SPL and ISI interpolation formulas: solution key

Problem

Four numbers describe the exchange-correlation energy of a density at weak and at strong coupling. Obtain from them the Seidl–Perdew–Levy (SPL) formula and the interaction-strength interpolation (ISI) formula, (a) by integrating over the coupling constant and (b) by minimising a kinetic-energy cost. In each route take the limit in which the second-order Görling–Levy (GL2) energy diverges. (c) Apply the formulas to a model of stretched H₂. (d) Decide whether they are additive over separated fragments. (e) State what each route assumes.

Conventions and common premises

Hartree atomic units are used. T is the kinetic-energy operator, V the electron repulsion and U the Hartree energy of a fixed density ρ. For a coupling constant λ ≥ 0 define

F(λ) = min ⟨Ψ|T + λV|Ψ⟩,   (1)

where the search runs over normalised antisymmetric wave functions with density ρ. With the Kohn–Sham kinetic energy Ts = F(0), put

E(λ) = F(λ) − Ts − λU,   so that E(0) = 0 and Exc = E(1).   (2)

The four data are the coefficients of two expansions, which are taken as premises:

E(λ) = λW₀ + ½λ²W₀′ + o(λ²)   for λ → 0,   (3)

E(λ) = λW∞ + 2W∞′√λ + o(√λ)   for λ → ∞.   (4)

Here W₀ is the exchange energy, W₀′ is twice the GL2 correlation energy, and W∞ + U is the infimum of ⟨V⟩ at density ρ. Abbreviate

x = −2W₀′,   y = W∞′,   z = W₀ − W∞,   c = −W₀′/z = x/(2z),   (5)

and take x, y and z to be positive. Both routes calculate G = Exc − W∞. The correlation energy is then Ec = Exc − W₀ = G − z.

(a) First derivation: integration over the coupling constant

Step 1. The integrand and its limits.

Assume that E(λ) is continuously differentiable. The set of wave functions searched in (1) does not depend on λ, so the Hellmann–Feynman theorem gives dE/dλ = ⟨V⟩ − U, with the expectation value taken in the minimising state at coupling λ. Define w(λ) = dE/dλ − W∞. Since E(0) = 0,

G = ∫₀¹ w(λ) dλ.   (6)

Differentiating (3) and (4) term by term gives three conditions:

w(0) = z,   w′(0) = −x/2,   √λ w(λ) → y for λ → ∞.   (7)

Step 2. The SPL integrand.

The reciprocal square root of a linear function of λ has a power series at λ = 0 and decays as 1/√λ, which are the two behaviours in (7). Choose w = α/√(1 + 2βλ). The first condition gives α = z. The second gives −zβ = −x/2, so β = c and

w(λ) = z/√(1 + 2cλ).   (8)

Both parameters are now fixed. The coefficient of 1/√λ at large λ is z/√(2c) = √(z³/x), so SPL makes no use of y.

Step 3. The SPL energy.

An antiderivative of (8) is (z/c)√(1 + 2cλ). Taking it between 0 and 1 gives

Exc(SPL) = W∞ + z[√(1 + 2c) − 1]/c.   (9)

Step 4. The ISI integrand.

A third parameter is needed to meet all of (7). Add a constant to the denominator:

w(λ) = X/[√(1 + Yλ) + Z].   (10)

The three conditions become

X/(1 + Z) = z,   XY/[2(1 + Z)²] = x/2,   X/√Y = y.

The first turns the second into z²Y/X = x. The third gives Y = X²/y², and inserting this leaves z²X/y² = x. Solving for X, then Y, then Z:

X = xy²/z²,   Y = x²y²/z⁴,   Z = xy²/z³ − 1.   (11)

Since 1 + Z > 0 and Y > 0, the denominator of (10) is positive and increases with λ. The integrand therefore has no pole for λ ≥ 0 and falls monotonically from z to zero.

Step 5. The ISI energy.

Substitute s = √(1 + Yλ), so that dλ = 2s ds/Y and s runs from 1 to √(1 + Y). Then

G = (2X/Y) ∫ s ds/(s + Z) = (2X/Y) ∫ [1 − Z/(s + Z)] ds.

The antiderivative of the bracket is s − Z ln(s + Z), and hence

Exc(ISI) = W∞ + (2X/Y)[√(1 + Y) − 1 − Z ln((√(1 + Y) + Z)/(1 + Z))].   (12)

If y equals the SPL coefficient √(z³/x), then X = z, Y = 2c and Z = 0, and (12) reduces to (9).

Step 6. Limits.

Both integrands obey 0 < w < z for λ > 0. Thus 0 < G < z and −z < Ec < 0 for every x, however large. The same bound allows limits to be taken under the integral, by dominated convergence.

Let W₀′ → −∞, that is x → ∞, at fixed y and z. The integrand (8) tends to zero for every λ > 0. In (10) divide numerator and denominator by √Y and use X/√Y = y and Z/√Y → q, where q = y/z. The integrand tends to y/(√λ + q). With s = √λ its integral is 2y ∫₀¹ s ds/(s + q). Therefore

Exc(SPL) → W∞,   Exc(ISI) → W∞ + 2y[1 − q ln(1 + 1/q)].   (13)

Both limits are finite.

Part (c) also needs ISI for y → 0 at fixed x and z. The denominator of (10) is then (1 + Z) + Yλ/2 + O(y⁴), and Y/[2(1 + Z)] = c. Hence

w(λ) → z/(1 + cλ),   G → (z/c) ln(1 + c).   (14)

(b) Second derivation: minimisation of a kinetic-energy cost

Step 1. Splitting the search.

Start again from (1)–(5), and let w now be an independent variable that labels wave functions by their repulsion, w = ⟨V⟩ − U − W∞. Define K(w) as the least value of ⟨T⟩ − Ts among states with density ρ and the given w. Searching first at fixed w and then over w turns (1) and (2) into

E(λ) = λW∞ + min over w of [K(w) + λw],   G = min over w of [K(w) + w].   (15)

By the definition of Ts, K is non-negative. It vanishes at w = z, the value belonging to the Kohn–Sham state. A value w > z gives K + λw > λz and cannot be the minimum for λ > 0. By the definition of W∞ no state has w < 0. Assume that K is convex and twice continuously differentiable on 0 < w ≤ z, and that it diverges as A/w for w → 0, with a constant A > 0.

Step 2. Conditions on K.

Because K ≥ 0 and K(z) = 0, the slope K′(z) cannot be positive. If it were negative, convexity would keep the minimum at w = z for all λ < −K′(z). Then E would be linear in λ near zero, contrary to (3) with x > 0. So K′(z) = 0.

For small λ put v = z − w and κ = K″(z). To second order the quantity to be minimised is ½κv² + λ(z − v). Its minimum lies at v = λ/κ and equals λz − λ²/(2κ). The λ² term of (3) is −λ²x/4, so κ = 2/x.

For large λ the minimum moves towards w = 0, where the quantity to be minimised is A/w + λw to leading order. Its least value is 2√(Aλ), and comparison with (4) gives A = y². Altogether

K(z) = 0,   K′(z) = 0,   K″(z) = 2/x,   wK(w) → y² for w → 0.   (16)

Step 3. SPL from a pole and a linear function.

Choose K = k₋₁/w + k₀ + k₁w and impose the first three conditions of (16). The product wK is a quadratic polynomial with a double zero at w = z, so K = k₁(z − w)²/w. Its curvature at z is 2k₁/z, which fixes k₁ = z/x = 1/(2c):

K(w) = (z − w)²/(2cw).   (17)

Expanding the square gives

K + w = (1 + 2c)w/(2c) + z²/(2cw) − z/c.

The first two terms are positive and their product does not depend on w. By the inequality of the arithmetic and geometric means their sum is at least z√(1 + 2c)/c. Equality holds at w = z/√(1 + 2c), which lies in the allowed interval. Thus G = z[√(1 + 2c) − 1]/c, which is the SPL formula (9).

Step 4. ISI from an added logarithm.

The fourth condition needs a fourth parameter. Add a logarithm, which diverges more weakly than the pole and leaves its coefficient unchanged. With K(z) = 0 built in,

K(w) = A(1/w − 1/z) + B ln(z/w) + C(z − w),   A = y².   (18)

Then −K′ = A/w² + B/w + C is a quadratic polynomial in 1/w. Rewrite it in the variable t = 1/w − 1/z, which runs from 0 to ∞ as w falls from z to 0. The leading coefficient is y², and K′(z) = 0 removes the constant term:

−K′ = y²t² + pt.   (19)

Since dt/dw = −1/w², the curvature is K″ = (2y²t + p)/w². The condition K″(z) = 2/x gives p, and expanding (19) in powers of 1/w gives B and C:

p = 2z²/x,   B = p − 2y²/z,   C = y²/z² − p/z.

Because p > 0, the curvature is positive on the whole interval, and a stationary point of K + w is its unique minimum.

Step 5. The minimum.

Stationarity means −K′ = 1, or y²t² + pt = 1. The positive root is

t = [√(p² + 4y²) − p]/(2y²) = 2/[√(p² + 4y²) + p].   (20)

Multiplying the stationarity condition A/w² + B/w + C = 1 by w gives (1 − C)w = A/w + B. At the minimum, therefore,

K + w = At + B ln(z/w) + Cz + (1 − C)w = At + A/w + B + Cz + B ln(z/w).

Now write A/w = At + A/z. The terms A/z + B + Cz add up to −zK′(z) = 0, and z/w = 1 + zt. What remains is

G = 2y²t + B ln(1 + zt).   (21)

To compare with the first route, introduce the abbreviations X = 2y²/p, Y = 4y²/p² and Z = X/z − 1. With p = 2z²/x these are the combinations (11). They give

p = 2X/Y,   B = −pZ,   2y²t = p[√(1 + Y) − 1],   t = [√(1 + Y) − 1]/X.

Since z/X = 1/(1 + Z), the argument of the logarithm is 1 + zt = (√(1 + Y) + Z)/(1 + Z). Inserting these expressions in (21) gives the ISI formula (12).

Step 6. Limits.

For x → ∞ the curvature K″(z) = 2/x vanishes. The SPL cost (17) then tends to zero at every w > 0, so the repulsion can be lowered to its infimum at no kinetic cost and G → 0.

The ISI cost keeps its pole y²/w. With p → 0, equation (20) gives t → 1/y, and B → −2y²/z. Equation (21) becomes G = 2y − (2y²/z) ln(1 + z/y), in agreement with (13).

For y → 0 at fixed x, one finds t → 1/p and B → p = z/c. Then G → (z/c) ln(1 + c), in agreement with (14).

(c) Stretched H₂

Take a model with one hydrogen 1s orbital on each proton, called a and b. Set the product ab and the repulsion between the two sites to zero. The on-site repulsion is the energy of the 1s density in its own potential:

J = ∫₀^∞ 4r² exp(−2r)[1/r − (1 + 1/r) exp(−2r)] dr = 5/8.

The orbitals σg = (a + b)/√2 and σu = (a − b)/√2 have the same density. Their energies differ by a gap Δ, which is therefore counted as kinetic energy. The gap is an assumed parameter of the model, and stretching the bond is represented by Δ → 0.

Confine the search (1) to combinations of the singlet configurations σg² and σu². All of them have the density ρ = a² + b², so U = J. Every matrix element of V between these configurations, diagonal or not, equals J/2. The matrix of T − Ts + λV thus has diagonal elements λJ/2 and 2Δ + λJ/2 and off-diagonal element λJ/2. Its lower eigenvalue gives

E(λ) = −λJ/2 + Δ − √(Δ² + λ²J²/4).   (22)

For small λ this is −λJ/2 − λ²J²/(8Δ) + O(λ⁴). For large λ it is −λJ + Δ + O(1/λ), with no √λ term. Comparison with (3) and (4) yields

W₀ = −J/2,   W∞ = −J,   z = J/2 = 5/16,   W₀′ = −z²/Δ,   c = z/Δ,   y = 0.

The GL2 energy is −z²/(2Δ) and diverges as the gap closes. Because y = 0, ISI is taken in its limiting form (14). Equations (22), (9) and (14) give

model: G = z + Δ − √(Δ² + z²),

SPL: G = √(Δ² + 2zΔ) − Δ,

ISI with y → 0: G = Δ ln(1 + z/Δ).

For Δ → 0 these vanish as Δ, √(2zΔ) and Δ ln(z/Δ), respectively. All three give Exc → −J, which cancels the Hartree energy of the two separate one-electron atoms.

Their order at finite gap follows from the integrands. With ξ = cλ > 0, the values of w/z for the model, ISI and SPL satisfy

1 − ξ/√(1 + ξ²) < 1/(1 + ξ) < 1/√(1 + 2ξ),

because (1 + ξ)² exceeds both 1 + ξ² and 1 + 2ξ. The model energy therefore lies below the ISI energy for y → 0, which lies below the SPL energy.

The table lists Ec in hartree for four assumed gaps, also in hartree. In the last column (12) is evaluated with an assumed y = 0.05 hartree in place of the model's own value of zero.

Δ | GL2 | model | SPL | ISI, y → 0 | ISI, y = 0.05
0.5 | -0.0977 | -0.0896 | -0.0625 | -0.0697 | -0.0694
0.1 | -0.4883 | -0.2281 | -0.1432 | -0.1708 | -0.1637
0.01 | -4.8828 | -0.3027 | -0.2428 | -0.2778 | -0.2334
0.001 | -48.8281 | -0.3115 | -0.2885 | -0.3068 | -0.2431
→ 0 | −∞ | -0.3125 | -0.3125 | -0.3125 | -0.2442

Since ln(1 + 1/q) < 1/q, the ISI limit (13) lies above W∞ for every fixed y > 0. For the assumed y the excess is 0.0683 hartree.

The model's correlation energy is compared with the SPL and ISI values in the figure, as a function of the gap Δ at fixed z = 0.3125 hartree. As the gap closes, the model reaches Ec = −z first, followed by ISI with y → 0 and then by SPL. ISI with the assumed y = 0.05 hartree follows the y → 0 curve at large gaps, but crosses the SPL curve and levels off at -0.2442 hartree.

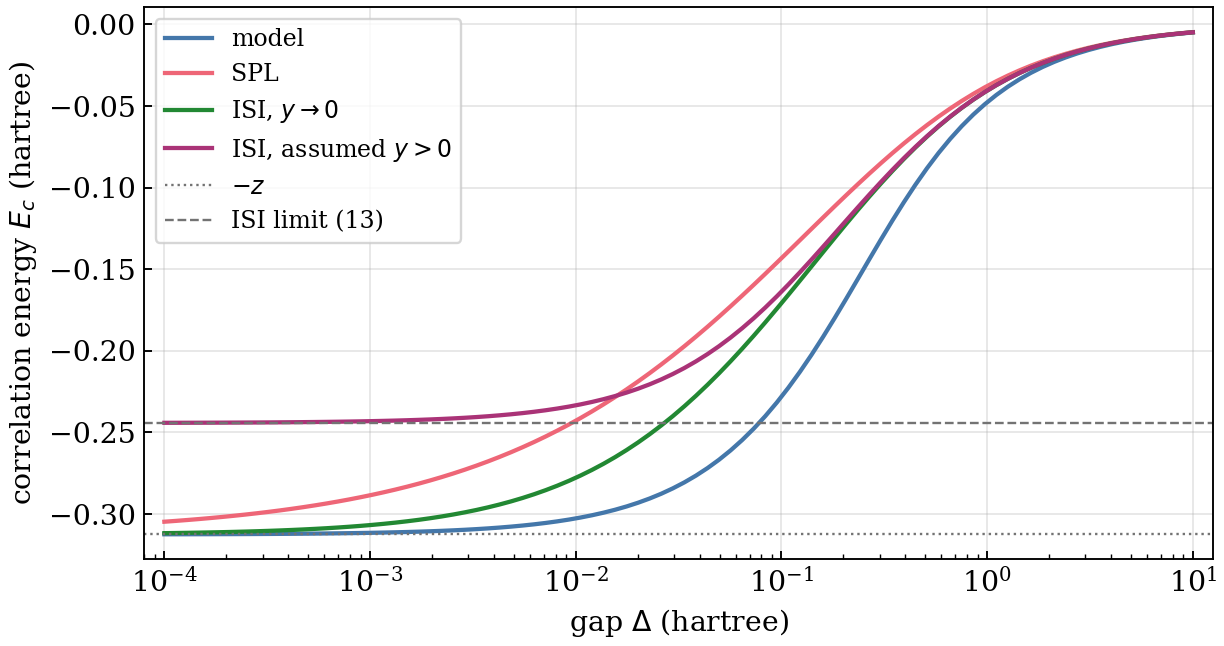

(d) Additivity

Take two fragments so far apart that E(λ) of the pair is the sum of the fragments' functions. The four data then add. For either formula define

δ = Exc(pair) − Exc(fragment 1) − Exc(fragment 2).

The term W∞ cancels in δ. Multiplying x, y and z by a common factor leaves c, Y and Z unchanged and multiplies X, and hence G, by that factor. So δ = 0 when the fragments have proportional triples (x, y, z), and in particular when they are identical.

For SPL write G = z f(c), with f(c) = ∫₀¹ dλ/√(1 + 2cλ). The pair has

c = (z₁c₁ + z₂c₂)/(z₁ + z₂),

a weighted mean of c₁ and c₂. The second derivative f″(c) = 3 ∫₀¹ λ²(1 + 2cλ)^(−5/2) dλ is positive. Jensen's inequality then gives δ < 0 whenever c₁ ≠ c₂.

For ISI both signs occur. In the limit y → 0 the integrand is z/(1 + cλ), which is strictly convex in c, so δ < 0 for c₁ ≠ c₂. In the limit x → ∞ it is zq/(√λ + q), which is strictly concave in q. The pair's q is the mean of q₁ and q₂ with the same weights, so δ > 0 for q₁ ≠ q₂.

As an example take two model molecules with the gaps Δ₁ = 0.01 hartree and Δ₂ = 0.5 hartree. SPL gives δ = −0.134 hartree, and ISI with y → 0 gives δ = −0.167 hartree. With the assumed y = 0.05 hartree on each molecule, ISI gives δ = −0.144 hartree. With both gaps closed and assumed coefficients y₁ = 0.05 hartree and y₂ = 0.2 hartree, it gives the positive value δ = 0.0220 hartree.

If Δ₁ → 0 at fixed Δ₂, then c diverges for molecule 1 and for the pair. For SPL, and for ISI with y → 0, both of these G values vanish, and δ tends to minus the G of molecule 2. The diverging GL2 term of one molecule thus pulls Exc of the separated pair down to the sum of the two molecules' values of W∞.

(e) What each route assumes

Both routes assume that the minima in (1) exist and that the expansions (3) and (4) hold with positive x, y and z. The cases x = ∞ and y = 0 are reached as limits. SPL uses W₀, W₀′ and W∞, and ISI uses W∞′ as well.

The first route assumes that E(λ) is continuously differentiable and that both expansions may be differentiated term by term. Its model choice is the shape of the integrand, (8) or (10), over the whole range of λ. Given that shape, the conditions (7) fix the parameters uniquely, and the energy follows by integration.

The second route takes no derivative or integral with respect to λ. It assumes that the cost K(w) exists, is convex and twice continuously differentiable, and diverges as 1/w. Its model choice is the shape of that cost: a pole plus a linear function for SPL, with a logarithm added for ISI. Given that shape, the conditions (16) fix the parameters uniquely, and the energy follows by minimisation.

The routes agree because their model choices are related by the Legendre transformation (15). At general coupling the minimum satisfies −K′(w) = λ. For (17) this reads (z²/w² − 1)/(2c) = λ, whose solution is (8). For (18) it reads y²t² + pt = λ, whose solution is 1/w = [√(1 + Yλ) + Z]/X, which is (10).

Neither shape follows from the four data. Adding ελ² exp(−λ) to the integrand, with a small constant ε, preserves all three conditions (7) and changes Exc by ε(2 − 5/e). Equations (9) and (12) are therefore interpolations that rest on the chosen shape as well as on the limits (3) and (4).